## How does the RG equation give scaling with a Wegner correction?

I have the renormalisation-group equation for the vertex functions of a scalar $\varphi^4$ theory,

$$\Big[\mu\partial_\mu+\beta(u)\partial_u-\frac n2\eta(u)-\Big(\frac1{\nu(u)}-2\Big)t\,\partial_t\Big]\Gamma_n(p;t,u,\mu)=0 ,$$

and I am told that integrating along $l\,du/dl=\beta(u)$ gives

$$\Gamma_n\propto\xi^{\,n(d-2+\eta)/2-d}\,F_n(p\xi)\,\big[1+O\big((u-u^*)(\mu\xi)^{-\omega}\big)\big],\qquad \xi\propto t^{-\nu}.$$

How does this follow, and can it be had without a running coupling? I want to use it in a model for the susceptibility of SF₆ near its critical point. My assumed exponents are $\nu$ = 0.63, $\eta$ = 0.036 and $\omega$ = 0.83, so that $\Delta=\omega\nu$ = 0.523.

---

## Answer

Both routes below give the scaling law together with the coefficient of its first correction. The first follows the running coupling. The second expands the equation about the fixed point and has no running coupling in it.

### Conventions

- $\Gamma_n$ is the renormalised one-particle-irreducible vertex function with $n$ legs, $n\ge2$ and even, without its momentum-conserving delta function. The symbol $p$ stands for all its momenta, and $p\,\partial_p$ for the sum over their components.
- The field is zero and $t>0$ is the renormalised distance from criticality, proportional to $T-T_c$.
- In powers of inverse length, $p$ and $\mu$ have dimension 1, $t$ has dimension 2, $u$ has dimension 0, and $\Gamma_n$ has dimension $D_n=d-n(d-2)/2$.
- The fixed point has $\beta(u^*)=0$ and $\beta'(u^*)=\omega>0$. It attracts the flow for $l\to0$.
- Without an argument, $\eta$ and $\nu$ mean $\eta(u^*)$ and $\nu(u^*)$. I write $y(u)=1/\nu(u)$, $\eta_1=\eta'(u^*)$, $y_1=y'(u^*)$ and

$$a_n=D_n-\frac{n\eta}2=d-\frac n2(d-2+\eta),\qquad F_n(x)=\Gamma_n(x;1,u^*,1).$$

### Derivation 1: characteristics

**Follow the flow.** Replace $\mu$ by $\mu l$ and let $u(l)$ and $t(l)$ obey

$$l\frac{du}{dl}=\beta(u),\qquad l\frac{d\ln t}{dl}=2-y(u),\qquad u(1)=u,\quad t(1)=t .$$

By the chain rule and the RG equation,

$$l\frac{d}{dl}\Gamma_n(p;t(l),u(l),\mu l)=\frac n2\,\eta(u(l))\,\Gamma_n(p;t(l),u(l),\mu l).$$

Integrating from 1 to $l$ and then extracting the dimension gives

$$\Gamma_n(p;t,u,\mu)=e^{-\frac n2\int_1^l\eta(u(s))\,ds/s}\,(\mu l)^{D_n}\,\Gamma_n\Big(\frac p{\mu l};\frac{t(l)}{(\mu l)^2},u(l),1\Big).$$

**Choose $l$.** The left side does not depend on $l$, so $l$ may be fixed by $t(l)=(\mu l)^2$. Inserting the solution for $t(l)$ turns this into

$$\ln\frac t{\mu^2}=\int_1^l y(u(s))\,\frac{ds}s .$$

If $y>0$ along the flow and at $u^*$, the right side falls monotonically from 0 to $-\infty$ as $l$ goes from 1 to 0. Each $t$ with $0<t\le\mu^2$ therefore fixes one $l$, and $l\to0$ as $t\to0$.

**Linearise near $u^*$.** Put $v(l)=u(l)-u^*$. Then $d\ln|v|/d\ln l=\beta/v=\omega+O(v)$. Close to the fixed point this slope exceeds $\omega/2$, so $v$ vanishes at least as fast as $l^{\omega/2}$ and the integral of the $O(v)$ term converges at $l=0$. Hence

$$v(l)=V\,l^\omega+O(l^{2\omega}),\qquad V=(u-u^*)\,[1+O(u-u^*)].$$

**Do the two integrals.** Split off the fixed-point values and define the convergent constants

$$E=\int_0^1[\eta(u(s))-\eta]\frac{ds}s,\qquad Y=\int_0^1[y(u(s))-y(u^*)]\frac{ds}s .$$

Then

$$\int_1^l\eta(u(s))\frac{ds}s=\eta\ln l-E+\frac{\eta_1}\omega Vl^\omega+O(l^{2\omega}),$$

$$\ln\frac t{\mu^2}=\frac1\nu\ln l-Y+\frac{y_1}\omega Vl^\omega+O(l^{2\omega}).$$

Define the length

$$\xi=\frac1\mu\Big(e^{Y}\frac t{\mu^2}\Big)^{-\nu}.$$

The second integral then reads

$$\mu l=\frac1\xi\Big[1-\frac{\nu y_1}\omega V(\mu\xi)^{-\omega}+O\big((\mu\xi)^{-2\omega}\big)\Big].$$

**Assemble.** The exponential prefactor contributes $e^{nE/2}l^{-n\eta/2}$ and a correction. With $(\mu l)^{D_n}$ it makes $\mu^{n\eta/2}(\mu l)^{a_n}$. The last factor is $\Gamma_n(p/(\mu l);1,u(l),1)$, which is expanded about $x=p\xi$ and $u^*$. At fixed $x$ with $F_n(x)\neq0$,

$$\boxed{\Gamma_n=e^{nE/2}\mu^{n\eta/2}\,\xi^{-a_n}F_n(p\xi)\Big[1+V(\mu\xi)^{-\omega}R_n(p\xi)+O\big((\mu\xi)^{-2\omega}\big)\Big]}$$

$$R_n(x)=\partial_u\ln\Gamma_n(x;1,u,1)\Big|_{u^*}-\frac{n\eta_1}{2\omega}-\frac{\nu y_1}\omega\big(a_n-x\,\partial_x\ln F_n\big).$$

Since $-a_n=n(d-2+\eta)/2-d$, this is the stated scaling law. Since $\xi\propto t^{-\nu}$, the correction varies as $t^{\omega\nu}=t^\Delta$.

### Derivation 2: expansion about the fixed point

**Split the equation by powers.** Let $v=u-u^*$ be the fixed deviation of the given coupling, and write

$$\Gamma_n=G_0(p;t,\mu)+v\,G_1(p;t,\mu)+O(v^2).$$

With $\mathcal D=\mu\partial_\mu+(2-1/\nu)\,t\partial_t-n\eta/2$ and $\beta=\omega v+O(v^2)$, the terms of order $v^0$ and $v^1$ are

$$\mathcal D\,G_0=0,\qquad(\mathcal D+\omega)\,G_1=\Big(\frac{n\eta_1}2+y_1t\partial_t\Big)G_0 .$$

The term $\omega G_1$ arises because $\beta\,\partial_u$ acting on $vG_1$ gives $\omega vG_1$.

**Order zero.** Euler's theorem for the dimensions says $(p\partial_p+2t\partial_t+\mu\partial_\mu)G_0=D_nG_0$. Using it to remove $\mu\partial_\mu$ from $\mathcal D G_0=0$ leaves

$$\Big(p\partial_p+\frac1\nu t\partial_t\Big)G_0=a_nG_0 .$$

So $G_0$ is a generalised homogeneous function, $G_0(\lambda p;\lambda^{1/\nu}t,\mu)=\lambda^{a_n}G_0(p;t,\mu)$. Let $\xi_0=\mu^{-1}(t/\mu^2)^{-\nu}$ and choose $\lambda=\mu\xi_0$. The second argument becomes $\mu^2$, and

$$G_0=(\mu\xi_0)^{-a_n}\mu^{D_n}F_n(p\xi_0)=\mu^{n\eta/2}\,\xi_0^{-a_n}F_n(p\xi_0).$$

**Order one, the part driven by the source.** The operator $t\partial_t$ commutes with $\mathcal D$. Therefore

$$S=\frac1\omega\Big(\frac{n\eta_1}2+y_1t\partial_t\Big)G_0$$

satisfies $\mathcal D S=0$, and $(\mathcal D+\omega)S=\omega S$ equals the source. To first order in $v$ its effect is a change of two constants:

$$G_0+vS=\Big(1+\frac{n\eta_1v}{2\omega}\Big)\,G_0\Big(p;\Big[1+\frac{y_1v}\omega\Big]t,\mu\Big)+O(v^2).$$

It rescales the amplitude and $t$, and leaves the exponents as they are.

**Order one, the free part.** The remainder $H=G_1-S$ satisfies $(\mathcal D+\omega)H=0$. The same use of Euler's theorem gives

$$\Big(p\partial_p+\frac1\nu t\partial_t\Big)H=(a_n+\omega)H .$$

The exponent has moved by $\omega$, so

$$H=\mu^{n\eta/2}\,\xi_0^{-a_n}(\mu\xi_0)^{-\omega}K_n(p\xi_0),\qquad K_n(x)=\partial_u\Gamma_n(x;1,u,1)\Big|_{u^*}-S(x;1,1).$$

**Assemble.** Put the rescaled $t$ into the length,

$$\xi=\frac1\mu\Big(\Big[1+\frac{y_1v}\omega\Big]\frac t{\mu^2}\Big)^{-\nu}.$$

Replacing $\xi_0$ by $\xi$ in $vH$ changes the sum at order $v^2$. Thus, where $F_n\neq0$,

$$\Gamma_n=\Big(1+\frac{n\eta_1v}{2\omega}\Big)\mu^{n\eta/2}\xi^{-a_n}F_n(p\xi)\Big[1+v(\mu\xi)^{-\omega}\frac{K_n(p\xi)}{F_n(p\xi)}\Big]+O(v^2).$$

**Compare the routes.** At $t=\mu=1$ the form of $G_0$ gives $t\partial_t\ln G_0=\nu(a_n-x\,\partial_x\ln F_n)$. Hence

$$\frac{K_n}{F_n}=\partial_u\ln\Gamma_n\Big|_{u^*}-\frac{n\eta_1}{2\omega}-\frac{\nu y_1}\omega(a_n-x\,\partial_x\ln F_n)=R_n .$$

The constants agree too. Inserting $v(s)=vs^\omega$ into the integrals of the first route gives $E=\eta_1v/\omega$ and $Y=y_1v/\omega$ to first order.

### What each route assumes

Both routes use the homogeneous RG equation, dimensional analysis, $\omega>0$, $\nu>0$, $t>0$ at zero field, and fixed $p\xi$ with $F_n(p\xi)\neq0$.

| | Derivation 1 | Derivation 2 |
|---|---|---|
| Coupling | finite $u-u^*$, with a flow that reaches $u^*$ as $l\to0$ | first order in $u-u^*$ |
| RG functions | continuous along the flow, twice differentiable near $u^*$, and $y(u)>0$ along the flow | twice differentiable at $u^*$ |
| Vertex function | $\Gamma_n(x;1,u,1)$ twice differentiable in $x$ and $u$ near $u^*$ | $\Gamma_n$ twice differentiable in $u$ at $u^*$, with $G_0$ and $G_1$ differentiable in $p$, $t$, $\mu$ and $G_0$ twice in $t$ |
| Limit | $t\to0$ at given $u$ | $u\to u^*$ at given $t$ |

The second route thus yields the derivative of $\Gamma_n$ with respect to $u$ at the fixed point. The first yields the asymptotic law for a coupling that starts a finite distance away.

### Your susceptibility model

With $k_BT$ absorbed in the field, $1/\chi=\Gamma_2(0)$. Here $a_2=2-\eta$, so with $\tau=t/\mu^2$

$$\chi=C\,\tau^{-\gamma}\big[1+A\,\tau^\Delta+O(\tau^{2\Delta})\big],\qquad\gamma=\nu(2-\eta),\qquad A=-V R_2(0)\,e^{\Delta Y}.$$

Your exponents give $\gamma$ = 1.237. The amplitude $A$ needs the whole flow, so I assume a set of RG functions. With $g=u/u^*$ and $b=2-1/\nu$, they are

$$\beta=\omega u(g-1),\qquad\frac1{\nu(u)}=2-bg,\qquad\eta(u)=\eta g^2,\qquad\Gamma_2(0;1,u,1)=1,$$

with an assumed starting value $g(1)$ = 0.5. What follows belongs to this model and is not a measured property of SF₆.

The flow equation integrates to

$$g(l)=\frac1{1+c\,l^\omega},\qquad c=\frac1{g(1)}-1 .$$

So $V=-cu^*$, $u^*y_1=-b$ and $u^*\eta_1=2\eta$. The integral for $Y$ gives $Y=(b/\omega)\ln(1+c)$. Since $\nu b=2\nu-1$,

$$A=\frac c\omega\big[(2\nu-1)(2-\eta)-2\eta\big](1+c)^{2\nu-1},$$

which is 0.633 here.

The local exponent $\gamma_{\rm eff}=-d\ln\chi/d\ln\tau$ tests this law. In the model $1/\chi=(\mu l)^2\exp[-\int_1^l\eta(u(s))\,ds/s]$, so $d\ln(1/\chi)/d\ln l=2-\eta(u(l))$. The condition that fixes $l$ gives $d\ln\tau/d\ln l=1/\nu(u(l))$. Their ratio is

$$\gamma_{\rm eff}=\frac{2-\eta g(l)^2}{2-b\,g(l)},\qquad \tau=l^{1/\nu}\Big(\frac{1+c\,l^\omega}{1+c}\Big)^{b/\omega},$$

while the asymptotic law predicts $\gamma_{\rm eff}=\gamma-A\Delta\tau^\Delta+O(\tau^{2\Delta})$.

| $l$ | $\tau$ | $\gamma_{\rm eff}$ from the flow | $\gamma-A\Delta\tau^\Delta$ |
|---|---|---|---|
| 0.1 | 0.0196 | 1.2025 | 1.1950 |
| 0.01 | 4.79 × 10⁻⁴ | 1.2314 | 1.2312 |
| 0.001 | 1.23 × 10⁻⁵ | 1.2364 | 1.2364 |

The last two columns approach each other as $\tau$ falls. In all three rows $\gamma_{\rm eff}$ lies below $\gamma$, so a pure power law read off from the local slope there would give too small an exponent. Between $l$ = 10⁻⁵ and $l$ = 10⁻⁶, the logarithmic slope of $\gamma-\gamma_{\rm eff}$ against $\tau$ is 0.5229, to be compared with $\omega\nu$ = 0.5229.

The local exponent from the flow and the asymptotic law merge as $\tau$ falls and approach $\gamma$ from below, while towards $\tau=1$ the law drops well below the flow. Both are plotted against $\tau$ for the model above, with $g(1)$ = 0.5, $\nu$ = 0.63, $\eta$ = 0.036 and $\omega$ = 0.83 held fixed.

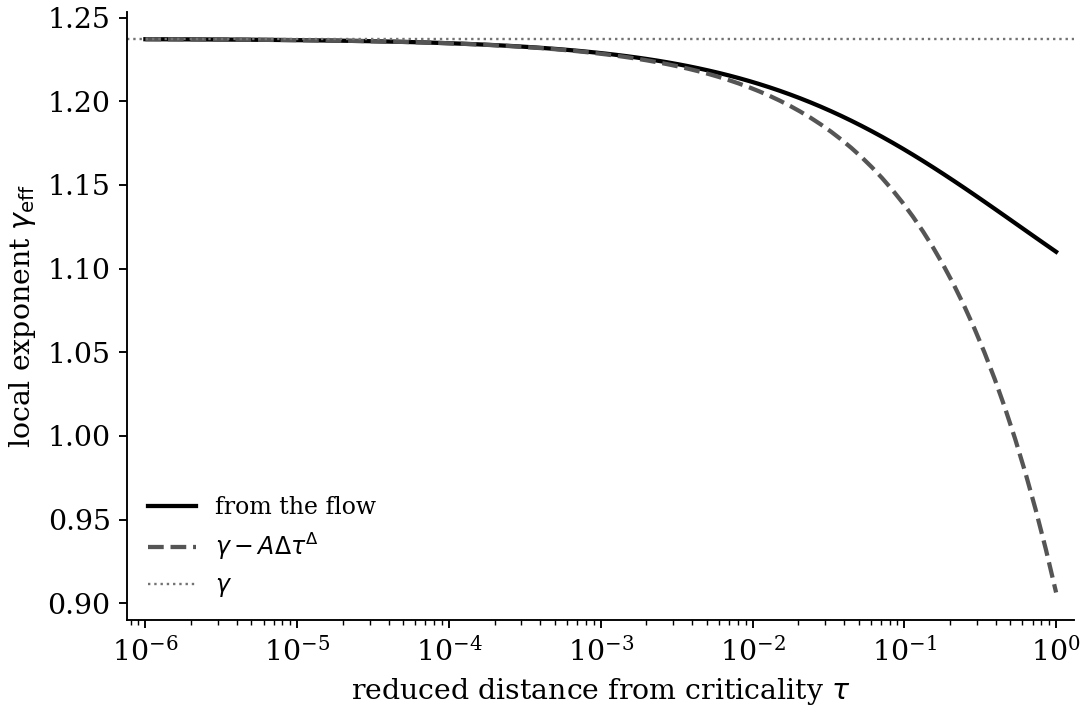

